# Translation kernel of a star: index and scaling

## Kernel

Let $T$ be a three-dimensional Bravais lattice, $T^*$ its reciprocal ($\mathbf G\cdot\mathbf t\in2\pi\mathbb Z$), $\mathcal P$ the point group and $v$ the primitive-cell volume. Take $\mathbf k$ rational in a basis of $T^*$; its arms $\mathbf k_j$ are its $\mathcal P$-images modulo $T^*$. The kernel

$$T_k=\{\mathbf t\in T: e^{-i\mathbf k_j\cdot\mathbf t}=1\text{ for all }j\}$$

is reciprocal to $\Lambda=T^*+\sum_j\mathbb Z\mathbf k_j$. Since $\mathcal P$ permutes the arms, it preserves $\Lambda$ and $T_k$. Reciprocal cell volumes multiply to $(2\pi)^3$, so

$$n=[T:T_k]=\frac{v(T^*)}{v(\Lambda)}=|\Lambda/T^*|,$$

the order of the group generated by the star.

## Dimensional analysis

Take $\mathcal P=O_h$, cube edge $a$, and reciprocal vectors in units of $2\pi/a$. The phases are independent of $a$: hence $n\propto a^0$ and $v(T_k)=n\,v(T)\propto a^3$.

For fcc, $T^*=B$: integer triples of equal parity, cell volume 4. For bcc, $T^*=F$: integer triples of even sum, cell volume 2. Adjoining the arms gives:

| Star | $\mathbf k$ | $\Lambda$ | $n$ | Kernel, cube edge |
|---|---|---|---|---|
| fcc X | (1,0,0) | $\mathbb Z^3$ | 4 | sc, $a$ |
| fcc L | (½,½,½) | $B/2$ | 8 | fcc, $2a$ |
| fcc W | (1,½,0) | $\mathbb Z^3/2$ | 32 | sc, $2a$ |
| bcc H | (1,0,0) | $\mathbb Z^3$ | 2 | sc, $a$ |
| bcc P | (½,½,½) | $B/2$ | 4 | fcc, $2a$ |
| bcc N | (½,½,0) | $F/2$ | 8 | bcc, $2a$ |

## Small and large denominators

In bcc take $\mathbf k=(p/m)(1,1,1)$, with $p,m$ coprime positive integers. Then $m\Lambda=pB+mF$ contains $2p\mathbb Z^3$ and $2m\mathbb Z^3$, hence $2\mathbb Z^3$. Reducing modulo 2:

- $m$ even: $m\Lambda=B$, $n=m^3/2$.
- $m$ odd, $p$ even: $m\Lambda=F$, $n=m^3$.
- Both odd: $m\Lambda=\mathbb Z^3$, $n=2m^3$.

With $p=1$, $m=1,2$ recover H and P. For detuning $\delta=p/m-1/2\ne0$, $|\delta|\ge1/m$ (even $m$) or $|\delta|\ge1/(2m)$ (odd $m$). Therefore

$$n\ge(2|\delta|)^{-3}.$$

The index diverges as $\delta\to0$, although $n=4$ at $\delta=0$.

## Size crossover

Average the detuned phase over the P-kernel translations $2a(u_1,u_2,u_3)$, $u_i=0,\dots,M-1$, a block of edge $D=2aM$. With $x=2\pi\delta$, three geometric sums give

$$S=\left|\langle e^{-i\mathbf k\cdot\mathbf t}\rangle\right|^2=\left[\frac{\sin Mx}{M\sin x}\right]^6.$$

For $|x|\ll1$:

- Small block, $M|x|\ll1$: $S=1-(M^2-1)x^2+O(M^4x^4)$.
- Large block, $M|x|\gg1$: $S$ oscillates under the envelope $(M\sin x)^{-6}=(Mx)^{-6}[1+x^2+O(x^4)]$.

The leading terms cross at $M|x|=1$, or $D_c=a/(\pi|\delta|)$, where $S\to\sin^6 1=0.355$ as $x\to0$.

## Fe₃Al and LiAl models

At P, the four cosets $\mathbf t_s=s(a/2)(1,1,1)$, $s=0,\dots,3$, have phases $i^s$. Expand the Al occupancy as $c_s=\sum_{r=0}^3A_ri^{rs}$, so $A_r=\frac14\sum_sc_si^{-rs}$. Here $r=1,3$ are the P arms and $r=2$ is H. Define two ideal decorations:

| Model | $(c_0,c_1,c_2,c_3)$ | $A_1$ | $A_2$ |
|---|---|---|---|
| Fe₃Al, D0₃ | (1,0,0,0) | $1/4$ | $1/4$ |
| LiAl, NaTl type | (1,1,0,0) | $(1-i)/4$ | 0 |

Both have index 4, since $\mathbf k_H\equiv2\mathbf k_P$ adds no generator. Any $A_1\ne0$ keeps index 4; at $A_1=0$, $A_2\ne0$ it drops to 2.

For an assumed $a=0.3$ nm, both models have cube edge 0.600 nm and primitive volume $2a^3=0.0540$ nm³.

An assumed detuned wave with $p=26$, $m=51$ has $\delta=0.00980$, $n=1.33 \times 10^{5}$ (saturating the bound) and $D_c=9.74$ nm. At $D=2.40$ nm, $S=0.945$ against 0.943 from the small-block expansion. At $D=48$ nm, $S=6.09 \times 10^{-5}$, below the envelope value 7.01 × 10⁻⁵.

The squared phase average $S$ of this wave is plotted against the block edge $D=2aM$ for $a=0.3$ nm and $\delta=0.00980$, with $M$ treated as continuous and the dips to zero cut off at 1 × 10⁻⁸. It stays near 1 for small blocks and has fallen to about $\sin^6 1$ at $D_c=9.74$ nm, where the two leading terms cross. For larger blocks it oscillates under an envelope that falls as $D^{-6}$, vanishing wherever $Mx$ is a multiple of $\pi$.

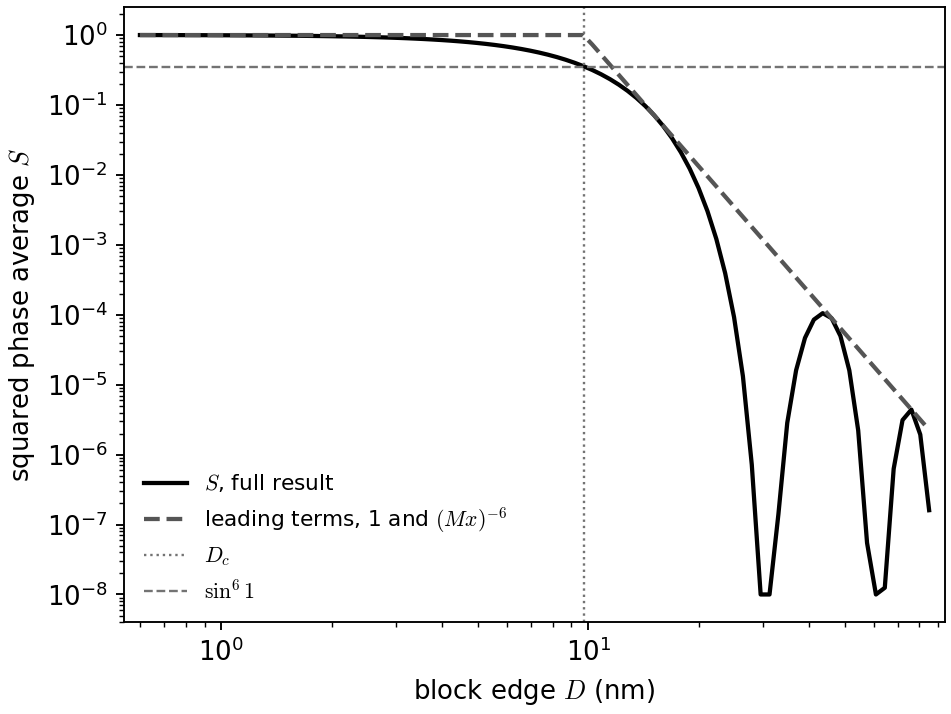

